\section*{Coupler reflectance from transmission fringes: limits and scaling}

\subsection*{Model and exact result}

A single-mode guide of length $L$ joins two passive couplers with internal power reflectances $R_1$ and $R_2$. Its single-pass power transmission is $A=e^{-\alpha L}$, the same in both directions, where $\alpha$ is the power attenuation coefficient. The light is coherent over many round trips, nothing else reflects, and $R_1$, $R_2$, $A$ and the coupler transmissions are constant over one fringe.

One round trip multiplies the field by $\sqrt{R_1}\sqrt{R_2}\,(\sqrt{A})^2e^{i\theta}=g\,e^{i\theta}$, with
\begin{equation}
g=\bar R A,\qquad \bar R=\sqrt{R_1R_2},\qquad 0\le g<1 .
\end{equation}
The phase $\theta$ is $2\beta L$ plus the two reflection phases, where $\beta$ is the propagation constant. Summing the geometric series of transmitted fields gives
\begin{equation}
T=\frac{C}{|1-g e^{i\theta}|^2}=\frac{C}{1-2g\cos\theta+g^2},
\end{equation}
where $C$ contains the coupler transmissions and $A$. The extremes lie at $\cos\theta=\pm1$, and $C$ cancels from their ratio:
\begin{equation}
r=\frac{T_{\max}}{T_{\min}}=\left(\frac{1+g}{1-g}\right)^2
\quad\Rightarrow\quad
\bar R A=\frac{\sqrt r-1}{\sqrt r+1}.
\end{equation}

\subsection*{Dimensional analysis}

The quantities $\alpha$, $\beta$ and $L$ form two dimensionless groups, $\alpha L$ and $\beta L$. Taking the extremes over phase removes $\beta L$. The remaining $R_1$, $R_2$ and $\alpha L$ enter $r$ through the single number $g$. With the ripple $S=10\log_{10}r$ in dB, define
\begin{equation}
x=\frac{\ln r}{4}=\frac{\ln 10}{40}\,S,\qquad g=\tanh x .
\end{equation}

\subsection*{Small and large ripple}

For small $x$, and for large $r$, expansion gives
\begin{align}
g&=x-\frac{x^3}{3}+O(x^5),\\
g&=1-\frac{2}{\sqrt r}+\frac{2}{r}+O(r^{-3/2}).
\end{align}
The leading forms $g=x$ and $g=1$ meet at $x=1$, which is a ripple of $40/\ln10=$ 17.4 dB. The table compares both expansions, cut after the terms shown, with the exact $g$.

The small-ripple form follows the exact $g$ at low ripple and the large-ripple form follows it at high ripple, as the plot of all three against $S$ shows. At the marked ripple of 17.4 dB, where $x=1$, the small-ripple form has its maximum and already lies clearly below the exact curve, while the large-ripple form is close to it.

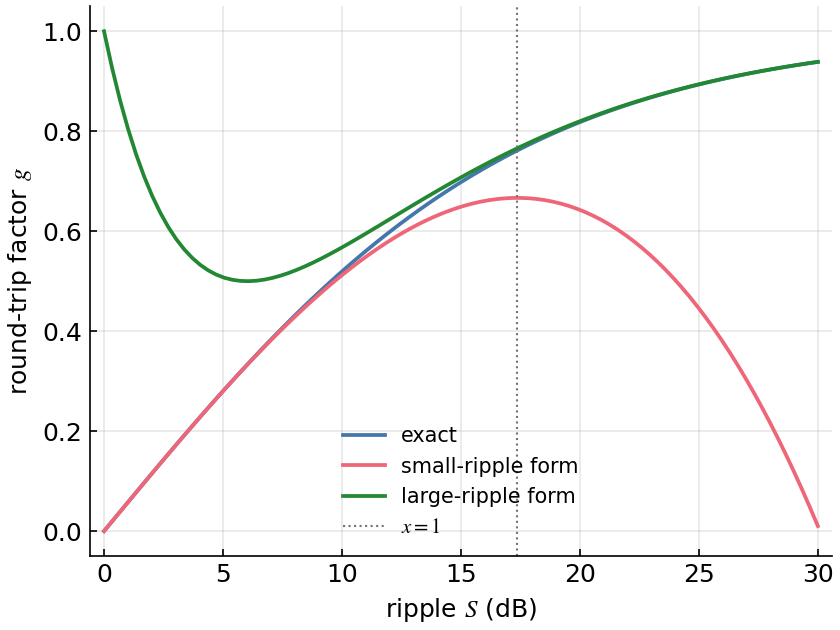

\begin{center}
\begin{tabular}{cccc}
$S$ (dB) & exact $g$ & small-ripple form & large-ripple form\\ \hline
0.1 & 0.005756 & 0.005756 & 0.9774\\
10 & 0.5195 & 0.5121 & 0.5675\\
30 & 0.9387 & 0.01018 & 0.9388
\end{tabular}
\end{center}

A small reading error $\delta S$ propagates, at fixed $A$, as
\begin{equation}
\frac{\delta\bar R}{\bar R}=\frac{2x}{\sinh 2x}\,\frac{\delta S}{S}.
\end{equation}
The prefactor tends to 1 for small $x$ and to $4x\,e^{-2x}$ for large $x$.

\subsection*{Weak and strong reflection}

Inverting $g=\tanh x$ for small $g$ gives
\begin{equation}
S=\frac{40}{\ln10}\left(g+\frac{g^3}{3}+\dots\right),\qquad g=\bar R e^{-\alpha L}.
\end{equation}
At fixed $A$, weak ripple is therefore proportional to $\bar R$. In the opposite limit write $\bar R=1-\epsilon$. For $A<1$,
\begin{equation}
x=\operatorname{artanh}A-\frac{A}{1-A^2}\,\epsilon+O(\epsilon^2),
\end{equation}
so guide loss caps the ripple. Since $1-g=(1-A)+A\epsilon$, the guide and coupler contributions are equal at $\epsilon=(1-A)/A$. This crossover lies within $\epsilon\le1$ if $A\ge1/2$.

\subsection*{Short and long guides}

The reflectance follows from a measured $g$ as
\begin{equation}
\bar R=g\,e^{\alpha L}=g\left[1+\alpha L+\frac{(\alpha L)^2}{2}+\dots\right].
\end{equation}
Setting $A=1$ underestimates $\bar R$ by the factor $A$. The first correction equals the leading term at $\alpha L=1$. For long guides at fixed $\bar R$, the leading ripple falls by a factor $e$ per length $1/\alpha$.

Because $\bar R\le1$, a measured $g$ requires $\alpha L\le\ln(1/g)$. Reaching the ripple crossover $x=1$ thus requires $\alpha L\le-\ln\tanh1=$ 0.272.

\subsection*{Equal and unequal couplers}

With $q=R_1/R_2$,
\begin{equation}
R_1=\bar R\sqrt q,\qquad R_2=\bar R/\sqrt q .
\end{equation}
For $q=1+\delta$ with small $\delta$, $R_1=\bar R(1+\delta/2+\dots)$ and $R_2=\bar R(1-\delta/2+\dots)$. For large $q$ the square-root law continues without a crossover until $R_1=1$, where $q=\bar R^{-2}$ and $R_2=\bar R^2$. For known $A$, one fringe ratio fixes $\bar R$, but leaves $q$ free between $\bar R^2$ and $\bar R^{-2}$.

\subsection*{Numbers for silicon inverse tapers}

Consider a model silicon guide of length 5 mm with an inverse taper at each end, a ripple of 0.1 dB and an assumed propagation loss of 2 dB/cm.

\begin{itemize}
\item The ripple gives $x=$ 0.00576 and $g=$ 0.00576. The relative cubic correction has magnitude $x^2/3=$ 1.10 × 10⁻⁵.
\item The guide has $\alpha L=$ 0.230 and $A=$ 0.794. Hence $\bar R=$ 0.725 \%, or −21.4 dB. Setting $A=1$ would give 0.576 \%; the linear loss correction gives 0.708 \%.
\item If the tapers are equal, each has reflectance $\bar R$. If they may differ, each reflectance is at least $\bar R^2=$ 5.25 × 10⁻⁵.
\item A reading error of 0.02 dB changes $\bar R$ by 20.0 \% of its value.
\item The loss crossover $\alpha L=1$ lies at 2.17 cm. With this assumed loss, a ripple of 0.1 dB cannot arise in a guide longer than 11.2 cm.
\end{itemize}